# Dopant loss through a surface with finite exchange rate

A doped semiconductor wafer is annealed in vacuum, and dopant evaporates from its face. The wafer is treated as a half-space $x>0$ with surface $x=0$. This guide derives the dopant profile twice, by different methods. At each **Predict** prompt, cover the lines below it and write down your answer first.

## The problem and its conventions

Let $c(x,t)$ be the dopant concentration, $D$ the constant diffusivity, $c_0$ the uniform initial concentration and $k$ the constant surface-exchange coefficient, a velocity. Let $c_g$ be the constant concentration at which the solid would be in equilibrium with the gas, with $c_g\neq c_0$. Flux is positive when it points into the solid, along $+x$. The equations are

$$\frac{\partial c}{\partial t}=D\frac{\partial^2 c}{\partial x^2},\qquad -D\frac{\partial c}{\partial x}\Big|_{x=0}=k\,(c_g-c)\big|_{x=0},\qquad c(x,0)=c_0,$$

with $c\to c_0$ as $x\to\infty$. Vacuum with no returning dopant means $c_g=0$. The flux at the surface is then $-kc$, which points out of the solid.

Define

$$\theta=\frac{c-c_0}{c_g-c_0},\quad h=\frac kD,\quad z=\frac{x}{2\sqrt{Dt}},\quad \tau=h\sqrt{Dt},\quad \operatorname{erfc}(z)=\frac{2}{\sqrt\pi}\int_z^\infty e^{-\eta^2}d\eta,$$

and $\operatorname{erf}=1-\operatorname{erfc}$. Here $h$ is an inverse length. The result to be derived is

$$\boxed{\theta=\operatorname{erfc}(z)-e^{hx+h^2Dt}\,\operatorname{erfc}\!\left(z+h\sqrt{Dt}\right)}$$

**Predict.** What does the surface condition become in terms of $\theta$?

**Check.** Since $c_g-c=(c_g-c_0)(1-\theta)$, division by $D(c_g-c_0)$ gives

$$-\frac{\partial\theta}{\partial x}\Big|_{x=0}=h\,(1-\theta)\big|_{x=0},\qquad \theta(x,0)=0 .$$

## Derivation 1: Laplace transform in time

**Step 1: remove the time derivative.** Let $\bar\theta(x,s)=\int_0^\infty e^{-st}\theta\,dt$. Because $\theta$ starts at zero, the diffusion equation becomes $s\bar\theta=D\,\bar\theta''$, where primes denote $x$-derivatives. With $q=\sqrt{s/D}$, the solution that stays bounded as $x\to\infty$ is $\bar\theta=Ae^{-qx}$.

**Predict.** Which $A$ satisfies the surface condition?

**Check.** The constant 1 transforms to $1/s$, so $qA=h(1/s-A)$ and

$$\bar\theta=\frac{h\,e^{-qx}}{s(q+h)} .$$

**Step 2: split the transform.** Use $h/(q+h)=1-q/(q+h)$ and $s=Dq^2$:

$$\bar\theta=\frac{e^{-qx}}{s}-\bar w,\qquad \bar w=\frac{e^{-qx}}{Dq(q+h)} .$$

**Predict.** What factor turns $q+h$ into something linear in $s$?

**Check.** Multiply above and below by $q-h$. Since $D(q^2-h^2)=s-Dh^2$,

$$\bar w=\frac{1}{s-Dh^2}\left(1-\frac hq\right)e^{-qx}.$$

Take $s>Dh^2$, so that $1/(s-Dh^2)$ is the transform of $e^{h^2Dt}$.

**Step 3: collect the inverse transforms.** For $x>0$, the standard pair

$$\sqrt{\frac{D}{\pi t}}\;e^{-x^2/4Dt}\;\longleftrightarrow\;\frac{e^{-qx}}{q}$$

gives, after applying $-\partial/\partial x$ to both sides,

$$\frac{x}{2\sqrt{\pi Dt^3}}\;e^{-x^2/4Dt}\;\longleftrightarrow\;e^{-qx}.$$

The left side of this second pair is $\partial\operatorname{erfc}(z)/\partial t$, and $\operatorname{erfc}(z)\to0$ as $t\to0$. Integration in time divides the transform by $s$, so $\operatorname{erfc}(z)\leftrightarrow e^{-qx}/s$. This inverts the first part of $\bar\theta$.

**Step 4: invert the second part.** The convolution theorem gives

$$w=e^{h^2Dt}\int_0^t e^{-h^2Dt'}\left[\frac{x}{2\sqrt{\pi Dt'^3}}-h\sqrt{\frac{D}{\pi t'}}\right]e^{-x^2/4Dt'}\,dt'.$$

**Predict.** The exponents add to $-(x^2/4Dt'+h^2Dt')$. Which square contains these two terms?

**Check.** With $p(t')=x/(2\sqrt{Dt'})+h\sqrt{Dt'}$,

$$p^2=\frac{x^2}{4Dt'}+hx+h^2Dt' .$$

Differentiation of $\operatorname{erfc}(p)$ gives

$$\frac{d}{dt'}\operatorname{erfc}(p)=-\frac{2}{\sqrt\pi}e^{-p^2}\frac{dp}{dt'}=e^{-p^2}\left[\frac{x}{2\sqrt{\pi Dt'^3}}-h\sqrt{\frac{D}{\pi t'}}\right].$$

The integrand is therefore $e^{hx}\,d\operatorname{erfc}(p)/dt'$. At the lower limit $p\to\infty$ and $\operatorname{erfc}(p)\to0$. Hence

$$w=e^{hx+h^2Dt}\operatorname{erfc}\!\left(z+h\sqrt{Dt}\right),$$

and $\theta=\operatorname{erfc}(z)-w$ is the boxed result. Continuity extends it to $x=0$.

## Derivation 2: extending the solid to the whole line

This route uses no transform. It replaces the surface by a fictitious initial profile on $x<0$.

**Step 1: make the surface condition homogeneous.** Let $u=1-\theta=(c_g-c)/(c_g-c_0)$. Then

$$\frac{\partial u}{\partial t}=D\frac{\partial^2u}{\partial x^2},\qquad \frac{\partial u}{\partial x}-hu=0\ \text{ at }x=0,\qquad u(x,0)=1\ \text{ for }x>0 .$$

On the whole line, an initial profile $f$ evolves as

$$u(x,t)=\int_{-\infty}^{\infty}G(x-y,t)f(y)\,dy,\qquad G(x,t)=\frac{e^{-x^2/4Dt}}{\sqrt{4\pi Dt}} .$$

The profile must have $f=1$ for $x>0$. Its values for $x<0$ are still free.

**Predict.** Which symmetry of $g=f'-hf$ makes $v=\partial u/\partial x-hu$ vanish at $x=0$ at every $t>0$?

**Check.** If $f$ is bounded and continuous at 0, integration by parts moves the derivative from $G$ to $f$, so $v=\int G(x-y,t)\,g(y)\,dy$. Because $G$ is even in its first argument, an odd $g$ gives $v(0,t)=\int G(y,t)g(y)\,dy=0$.

**Step 2: find the fictitious profile.** For $x>0$, $f=1$ gives $g=-h$. Oddness requires $g=+h$ for $x<0$, so there

$$f'-hf=h,\qquad f(0)=1 .$$

**Predict.** Solve this equation before reading on.

**Check.** The general solution is $f=-1+Ce^{hx}$, and continuity gives $C=2$. Thus

$$f(x)=\begin{cases}1,&x>0\\ 2e^{hx}-1,&x<0.\end{cases}$$

This profile is bounded because $h>0$.

**Step 3: add the contributions.** Set $y=x-2\sqrt{Dt}\,\xi$. The region $y>0$ corresponds to $\xi<z$, and $y<0$ to $\xi>z$. The constant parts of $f$ contribute

$$\tfrac12\left[1+\operatorname{erf}(z)\right]-\tfrac12\left[1-\operatorname{erf}(z)\right]=\operatorname{erf}(z).$$

The exponential part contributes

$$\frac{2}{\sqrt\pi}\int_z^\infty e^{hx-2\tau\xi-\xi^2}\,d\xi .$$

**Predict.** Complete the square in $\xi$. What factor comes out of the integral?

**Check.** Since $\xi^2+2\tau\xi=(\xi+\tau)^2-\tau^2$, the factor is $e^{hx+\tau^2}$, and the integral equals $e^{hx+\tau^2}\operatorname{erfc}(z+\tau)$. Therefore

$$u=\operatorname{erf}(z)+e^{hx+h^2Dt}\operatorname{erfc}\!\left(z+h\sqrt{Dt}\right).$$

Then $\theta=1-u$ is again the boxed result. For evaporation into vacuum, $c_g=0$ and $u=c/c_0$, so this line is the remaining dopant fraction itself.

## Reading the surface value

At $x=0$,

$$\theta_s=1-e^{\tau^2}\operatorname{erfc}(\tau),\qquad \tau=h\sqrt{Dt}=k\sqrt{t/D}.$$

**Predict.** Which simpler boundary condition governs short times, and which governs long times?

**Short times, $\tau\to0$.** At fixed $z$, $hx=2z\tau$. Expansion of the boxed result to first order in $\tau$ gives

$$\theta\simeq2\tau\left[\frac{e^{-z^2}}{\sqrt\pi}-z\operatorname{erfc}(z)\right].$$

The right side satisfies the diffusion equation, and its $x$-derivative is $-h\operatorname{erfc}(z)$. At the surface this derivative is $-h$ at every time, which corresponds to the constant flux $k(c_g-c_0)$. The surface value is $\theta_s\simeq2\tau/\sqrt\pi$.

**Long times, $\tau\to\infty$.** For $p>0$,

$$\int_p^\infty e^{-\eta^2}d\eta<\int_p^\infty\frac{\eta}{p}\,e^{-\eta^2}d\eta=\frac{e^{-p^2}}{2p},\qquad\text{so}\qquad e^{p^2}\operatorname{erfc}(p)<\frac{1}{p\sqrt\pi}.$$

With $p=z+\tau$, the second term of the boxed result has magnitude $e^{-z^2}e^{p^2}\operatorname{erfc}(p)$, which tends to zero. The profile becomes $\theta=\operatorname{erfc}(z)$, the solution for a surface held at $c_g$.

$\tau$ is the only parameter of the surface value $\theta_s$, which is plotted here with its constant-flux and constant-concentration limits on logarithmic axes. The full result follows the constant-flux line at small $\tau$, then bends below it and levels off towards 1. The two limits cross at $\tau=\sqrt\pi/2$, where the full result is only 0.54 and lies well below both.

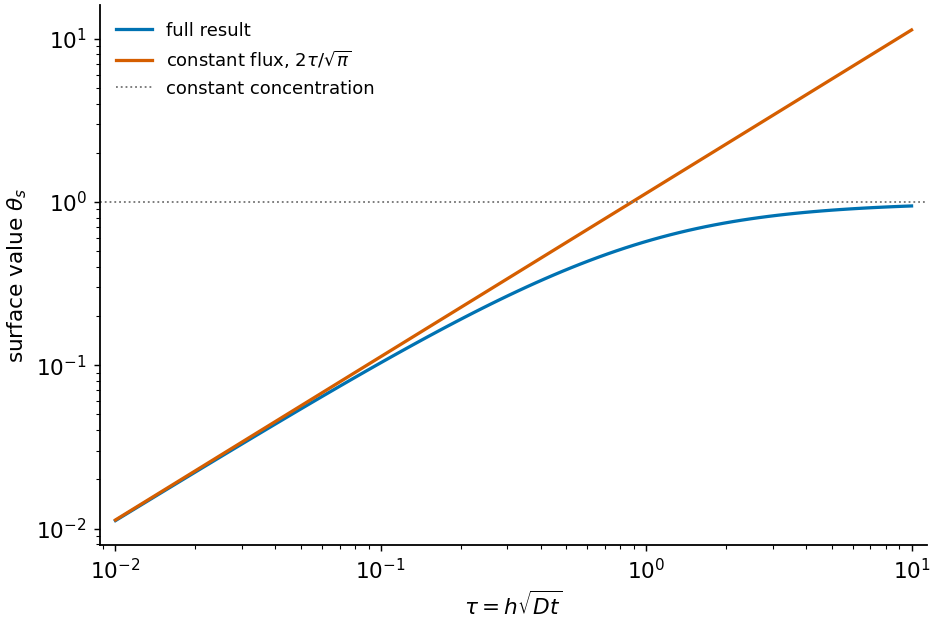

### A model wafer

Take an assumed diffusivity $D=$ 10⁻¹³ cm²/s, an assumed exchange coefficient $k=$ 10⁻⁸ cm/s and an assumed initial doping $c_0=$ 10¹⁸ cm⁻³, with $c_g=0$. The exchange length is $1/h=$ 100 nm. In vacuum, $\theta_s$ is the fraction of the initial surface concentration that has been lost.

| Time (s) | $\tau$ | $\theta_s$ | Constant-flux value $2\tau/\sqrt\pi$ | Constant-concentration value |
|---|---|---|---|---|
| 10 | 0.100 | 0.104 | 0.113 | 1 |
| 1000 | 1 | 0.572 | 1.13 | 1 |
| 100000 | 10 | 0.944 | 11.3 | 1 |

The first row lies closer to the constant-flux value, and the last row lies closer to the constant-concentration value.

**Predict.** How much dopant has left unit area of the wafer by time $t$?

**Check.** The outward flux is $kc_0e^{\tau^2}\operatorname{erfc}(\tau)$. Since $k\,dt=(2\tau/h)\,d\tau$, integration by parts gives the loss

$$M=\frac{c_0}{h}\int_0^\tau2\tau'e^{\tau'^2}\operatorname{erfc}(\tau')\,d\tau'=\frac{c_0}{h}\left[e^{\tau^2}\operatorname{erfc}(\tau)-1+\frac{2\tau}{\sqrt\pi}\right].$$

At 1000 s the model wafer has lost 5.56 × 10¹² cm⁻². At a depth of 100 nm, the remaining fraction is then $c/c_0=$ 0.771.

## What each route assumes

**Both routes** assume a planar half-space with a fixed surface, constant positive $D$ and $k$, constant $c_g$ and uniform $c_0$. The flux inside the solid follows Fick's law alone, with no drift, trapping or reaction. Exchange at the surface is linear in $c_g-c$.

**Derivation 1** also assumes that:

- $\theta$ has a Laplace transform in time, and $x$-derivatives may be taken through the transform integral;
- the transformed solution stays bounded as $x\to\infty$, which removes $e^{+qx}$;
- a continuous function of time is fixed by its Laplace transform for large $s$ (Lerch's theorem).

Constant $c_g$ enters through the transform $1/s$, and uniform $c_0$ enters through $\theta(x,0)=0$.

**Derivation 2** also assumes that:

- the Gaussian kernel gives the evolution of a bounded initial profile on the whole line;
- the bounded solution of the half-space problem is unique, so that the constructed solution is the required one.

Constant $c_g$ lets $u$ obey the diffusion equation. Constant $h$ lets $v$ obey the diffusion equation, and uniform $c_0$ sets $f=1$ on $x>0$.